\section{Chebyshev form of the chain matrix of $N$ identical sections}

\subsection{Conventions and statement}

Phasors carry the time factor $e^{j\omega t}$ and are peak amplitudes. The chain matrix $M$ of a linear two-port gives the input quantities in terms of the output quantities,
\begin{equation}
\begin{pmatrix} V_1\\ I_1\end{pmatrix}=M\begin{pmatrix} V_2\\ I_2\end{pmatrix},\qquad
M=\begin{pmatrix} A&B\\ C&D\end{pmatrix},
\label{eq:chain}
\end{equation}
where $I_1$ flows into port 1 and $I_2$ flows out of port 2. The output quantities of one section are then the input quantities of the next, so the chain matrix of $N$ identical sections in cascade is $M^N$. For a reciprocal section
\begin{equation}
\det M=AD-BC=1 .
\label{eq:det}
\end{equation}
Let $a=(A+D)/2$, and let $\mathbf 1$ be the unit matrix. The Chebyshev polynomials of the second kind are defined by
\begin{equation}
U_{-1}(a)=0,\qquad U_0(a)=1,\qquad U_{n+1}(a)=2a\,U_n(a)-U_{n-1}(a).
\label{eq:rec}
\end{equation}
The result to be derived is, for every integer $N\ge 1$,
\begin{equation}
M^N=U_{N-1}(a)\,M-U_{N-2}(a)\,\mathbf 1 .
\label{eq:main}
\end{equation}

\subsection{First derivation: reduction of powers}

Direct multiplication gives
\begin{equation}
M^2=\begin{pmatrix} A^2+BC & B(A+D)\\ C(A+D) & D^2+BC\end{pmatrix}.
\end{equation}
By reciprocity, $BC=AD-1$. The diagonal entries become $A(A+D)-1$ and $D(A+D)-1$, and therefore
\begin{equation}
M^2=2a\,M-\mathbf 1 .
\label{eq:square}
\end{equation}
Every square of $M$ can thus be exchanged for a first power and a unit matrix. The coefficients that result from repeated exchange follow by induction.

For $N=1$, equation \eqref{eq:main} reads $M=U_0M-U_{-1}\mathbf 1=M$, which is true. Suppose that it holds for some $N\ge1$. Multiplication by $M$ and use of \eqref{eq:square} give
\begin{align}
M^{N+1}&=U_{N-1}M^2-U_{N-2}M\nonumber\\
&=\left(2a\,U_{N-1}-U_{N-2}\right)M-U_{N-1}\mathbf 1\nonumber\\
&=U_N\,M-U_{N-1}\,\mathbf 1 ,
\end{align}
where the last step is the recurrence \eqref{eq:rec}. This is \eqref{eq:main} with $N+1$ in place of $N$, and the induction is complete.

\subsection{Second derivation: Bloch waves}

The second route looks for excitations that keep their form from section to section. Such a Bloch wave is an eigenvector of $M$. Its eigenvalue satisfies
\begin{equation}
\det(M-\lambda\mathbf 1)=\lambda^2-2a\lambda+1=0 .
\label{eq:char}
\end{equation}
The two roots have product 1 and sum $2a$, so they are $\lambda$ and $\lambda^{-1}$ with
\begin{equation}
a=\tfrac12\left(\lambda+\lambda^{-1}\right).
\label{eq:alam}
\end{equation}

\paragraph{Distinct eigenvalues.} Take first $a^2\neq1$. Then $\lambda\ne\lambda^{-1}$, and the eigenvectors $v_+$ and $v_-$ form a basis. In this basis the cascade acts by
\begin{equation}
M^Nv_\pm=\lambda^{\pm N}v_\pm .
\end{equation}
A matrix $\alpha M+\beta\mathbf 1$ has the same eigenvectors, with eigenvalues $\alpha\lambda^{\pm1}+\beta$. It equals $M^N$ if it agrees with $M^N$ on both basis vectors:
\begin{equation}
\alpha\lambda+\beta=\lambda^N,\qquad \alpha\lambda^{-1}+\beta=\lambda^{-N}.
\end{equation}
Subtraction gives $\alpha$, and back-substitution gives $\beta$:
\begin{equation}
\alpha=\frac{\lambda^N-\lambda^{-N}}{\lambda-\lambda^{-1}},\qquad
\beta=-\frac{\lambda^{N-1}-\lambda^{-(N-1)}}{\lambda-\lambda^{-1}} .
\label{eq:alphabeta}
\end{equation}
To identify these coefficients, define
\begin{equation}
s_n=\frac{\lambda^{n+1}-\lambda^{-(n+1)}}{\lambda-\lambda^{-1}} .
\label{eq:closed}
\end{equation}
Then $s_{-1}=0$ and $s_0=1$. Both $\lambda^{n+1}$ and $\lambda^{-(n+1)}$ satisfy $x_{n+1}=(\lambda+\lambda^{-1})x_n-x_{n-1}$, and so does $s_n$. By \eqref{eq:alam} this is the recurrence \eqref{eq:rec}, hence $s_n=U_n(a)$. Thus $\alpha=U_{N-1}(a)$ and $\beta=-U_{N-2}(a)$, which is \eqref{eq:main}.

\paragraph{Equal eigenvalues.} Let now $a^2=1$. The matrix may then lack a second eigenvector, so the result is obtained as a limit. Put
\begin{equation}
M_\varepsilon=M\begin{pmatrix} e^{\varepsilon}&0\\0&e^{-\varepsilon}\end{pmatrix},\qquad
\det M_\varepsilon=1,\qquad
a_\varepsilon=\tfrac12\left(Ae^{\varepsilon}+De^{-\varepsilon}\right).
\end{equation}
Because $A+D=\pm2$, the entries $A$ and $D$ are not both zero, and $a_\varepsilon$ is a non-constant analytic function of $\varepsilon$. It therefore takes the values $\pm1$ at isolated points. For all sufficiently small $\varepsilon\ne0$ we have $a_\varepsilon^2\neq1$, and \eqref{eq:main} holds for $M_\varepsilon$. Both sides are polynomials in the entries of $M_\varepsilon$, hence continuous, and $\varepsilon\to0$ gives \eqref{eq:main} for $M$.

\subsection{What each route assumes}

Both routes assume a linear section, identical sections, a cascade described by port voltages and currents alone, and reciprocity in the form $\det M=1$. Neither assumes a symmetric section ($A=D$) or a lossless one. The entries may be complex.

The first route needs nothing beyond these premises, the rules of matrix multiplication and the recurrence for $U_n$. It makes no distinction between equal and distinct eigenvalues.

The second route assumes in addition that the eigenvalues are distinct, so that the Bloch waves form a basis. Continuity in the matrix entries removes this assumption at the end. In return, the route supplies the closed form \eqref{eq:closed}. With $\lambda=e^{j\theta}$ it reads
\begin{equation}
a=\cos\theta,\qquad U_n(a)=\frac{\sin (n+1)\theta}{\sin\theta},
\label{eq:trig}
\end{equation}
where $\theta$ may be complex.

\subsection{Passband of a lossless section}

Write $v=(V,I)^{T}$. The power that passes a port in the direction of the cascade is
\begin{equation}
P=\tfrac12\,\mathrm{Re}(VI^*)=\tfrac14\,v^\dagger Jv,\qquad J=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\end{equation}
A lossless section conserves $P$ for every excitation, so $M^\dagger JM=J$. Since $J^2=\mathbf 1$, this means $M^{-1}=JM^\dagger J$. With $\det M=1$ the two sides are
\begin{equation}
\begin{pmatrix}D&-B\\-C&A\end{pmatrix}=\begin{pmatrix}D^*&B^*\\C^*&A^*\end{pmatrix}.
\end{equation}
Hence $A$ and $D$ are real, $B$ and $C$ are imaginary, and $a$ is real. Three cases follow from \eqref{eq:char}.

\begin{itemize}
\item For $|a|<1$ the eigenvalues are $e^{\pm j\theta}$ with $\theta=\arccos a$ real. The Bloch waves keep their magnitude. They also carry power. Let $B=jp$ with $p$ real. The first row of the eigenvalue equation gives $V=jpI/(\lambda-A)$ with $\lambda-A=(D-A)/2\pm j\sin\theta$, so
\begin{equation}
P=\pm\frac{p\sin\theta}{2|\lambda-A|^2}\,|I|^2 .
\end{equation}
Here $p\neq0$, since $BC=0$ would give $AD=1$ and $|a|\ge1$. This is the passband.
\item For $|a|>1$ the eigenvalues are real with $|\lambda|\ne1$. Conservation demands $P=|\lambda|^2P$, so $P=0$: each Bloch wave is evanescent. This is a stopband.
\item For $a=\pm1$ the recurrence gives $U_n(\pm1)=(\pm1)^n(n+1)$. At $a=1$, for example, $M^N=NM-(N-1)\mathbf 1$, which is linear in $N$.
\end{itemize}

\subsection{A varactor-loaded phase shifter line}

Consider a model line with an operating frequency of 30 GHz. Each section is a lossless line of characteristic impedance $Z_0$ and electrical length $\varphi=\omega\tau$, with a varactor in shunt at its centre. At fixed bias and small signal the varactor is a capacitance $C_v$. Let $b=\omega C_vZ_0$. Currents are multiplied by the reference impedance $Z_r$, which makes all entries of $M$ dimensionless and leaves $\det M$ and $a$ unchanged. With $z=Z_0/Z_r$, the product of half line, shunt element and half line is
\begin{equation}
M=\begin{pmatrix}a&jp\\jq&a\end{pmatrix},\qquad
\begin{aligned}
a&=\cos\varphi-\tfrac b2\sin\varphi,\\
p&=z\left(\sin\varphi-b\sin^2\tfrac\varphi2\right),\\
q&=\tfrac1z\left(\sin\varphi+b\cos^2\tfrac\varphi2\right).
\end{aligned}
\label{eq:section}
\end{equation}

\paragraph{Band edge.} With $x=\varphi/2$ and $r=\tau/(C_vZ_0)$ we have $b/2=x/r$, and
\begin{align}
1-a&=2\sin x\left(\sin x+\tfrac xr\cos x\right),\\
1+a&=2\cos x\left(\cos x-\tfrac xr\sin x\right).
\end{align}
For $0<x<\pi/2$ the first expression is positive. The second is positive as long as $x\tan x<r$. Since $x\tan x$ increases on this interval, the lowest passband extends from zero frequency to
\begin{equation}
f_B=\frac{x_B}{\pi\tau},\qquad x_B\tan x_B=r .
\label{eq:edge}
\end{equation}

\paragraph{Transmission.} In the normalised variables the incident wave at port 1 is $(V_1+I_1)/2$, and a matched load has $I_2=V_2$. Therefore $S_{21}$ is 2 divided by the sum of the four entries of $M^N$. By \eqref{eq:main} and \eqref{eq:trig} the diagonal entries of $M^N$ are $aU_{N-1}-U_{N-2}=\cos N\theta$, and
\begin{equation}
S_{21}=\frac{1}{\cos N\theta+\tfrac j2(p+q)\,U_{N-1}(a)} .
\label{eq:s21}
\end{equation}
In the passband $pq=1-a^2=\sin^2\theta$. Substituting $(p+q)^2=(p-q)^2+4\sin^2\theta$ yields
\begin{equation}
\frac1{|S_{21}|^2}=1+X,\qquad X=\frac{(p-q)^2}{4}\,\frac{\sin^2N\theta}{\sin^2\theta},
\label{eq:mag}
\end{equation}
and power conservation gives $|S_{11}|^2=X/(1+X)$. The reflection vanishes when $N\theta$ is a multiple of $\pi$. For any $N$, $X$ is at most $(p-q)^2/(4\sin^2\theta)$.

\paragraph{Phase.} In the lowest passband $q>0$, and $pq>0$ then makes $p>0$. Let $g=(p+q)/(2\sin\theta)$, which is positive. The phase lag $\Phi=-\arg S_{21}$ lies in the same quadrant as $N\theta$ and obeys $\tan\Phi=g\tan N\theta$. The tangent of the difference $\Phi-N\theta$ then gives
\begin{equation}
\Phi=N\theta+\arctan\frac{(g-1)\sin N\theta\cos N\theta}{\cos^2N\theta+g\sin^2N\theta}.
\label{eq:phase}
\end{equation}
The differential phase shift is the change of $\Phi$ between two bias states.

\paragraph{Loss.} Let the varactor have a series resistance $R_s$. Its admittance becomes $j\omega C_v/(1+j\omega C_vR_s)$, so $b$ is replaced in \eqref{eq:section} by
\begin{equation}
b'=\frac{b}{1+j\omega C_vR_s} .
\end{equation}
The section remains reciprocal. Equation \eqref{eq:s21} therefore still holds, now with complex $a$, $p$, $q$ and $\theta$.

\paragraph{Numbers.} The line has $N=16$ sections and $Z_r=50\ \Omega$. The assumed parameters are $Z_0=70\ \Omega$, an effective permittivity $\epsilon_e=4$, a section length $d=0.25$ mm, capacitances of 0.02 pF and 0.04 pF in the two bias states, and $R_s=2\ \Omega$ in the lossy case. With $\tau=d\sqrt{\epsilon_e}/c$, where $c$ is the speed of light in vacuum, the electrical length at the operating frequency is $\varphi=18.0^\circ$. The table lists the model's results. The Bloch impedance $Z_B=Z_r\,p/\sin\theta$ is the ratio $V/I$ of the wave with $\lambda=e^{j\theta}$, in unnormalised variables.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & State 1 & State 2\\
\hline
$a$ & 0.9102 & 0.8694\\
$\theta$ (degrees) & 24.47 & 29.61\\
$Z_B$ ($\Omega$) & 51.2 & 42.0\\
$20\log_{10}|S_{11}|$, lossless (dB) & -38.4 & -16.0\\
$\Phi$, lossless (degrees) & 391.5 & 473.5\\
$-20\log_{10}|S_{21}|$, with $R_s$ (dB) & 0.104 & 0.451\\
\hline
\end{tabular}
\end{center}

Both values of $a$ lie between $-1$ and 1, so the lossless line is in its passband in both states. The differential phase shift is 82.0 degrees, while the Bloch phases alone give $N(\theta_2-\theta_1)=82.3$ degrees. The difference between these two values comes from the mismatch term in \eqref{eq:phase}. In state 2 the band edge \eqref{eq:edge} lies at 134 GHz. State 1 has the smaller capacitance, hence the larger $r$ and the higher band edge.

State 2 has a larger Bloch phase per section than state 1 at every frequency below its band edge, and it reaches the stopband first. The figure shows $\mathrm{Re}\,\theta$ of the lossless section against frequency for $C_v=0.02$ pF (state 1) and 0.04 pF (state 2), with $Z_0=70\ \Omega$, $\epsilon_e=4$ and $d=0.25$ mm held fixed. Each curve rises to 180$^\circ$ at its band edge and stays there in the stopband; the operating frequency lies far below both edges.

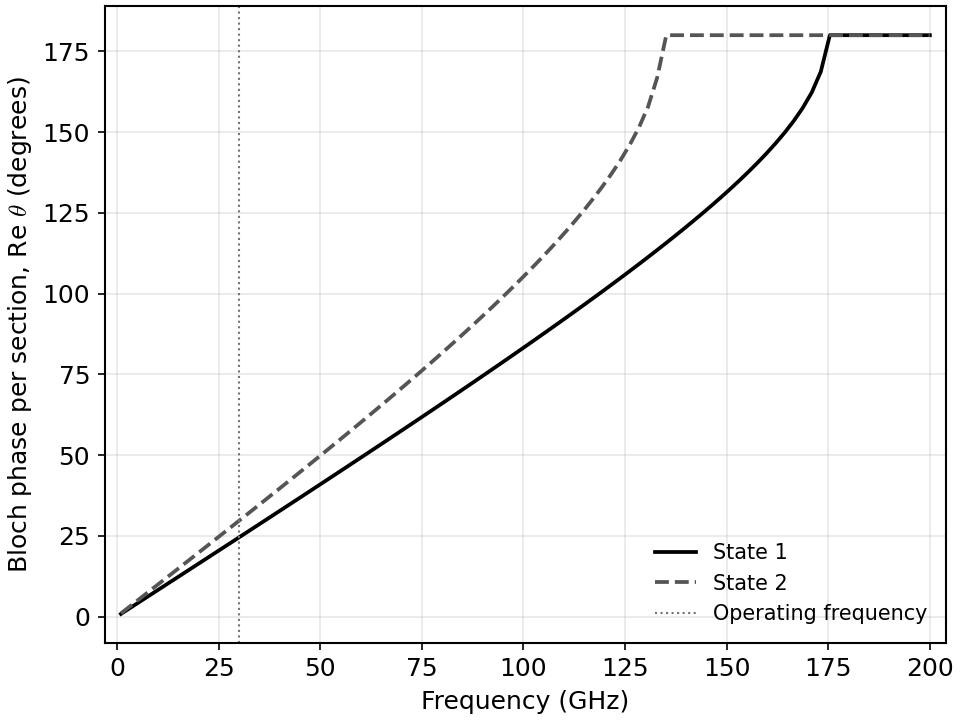

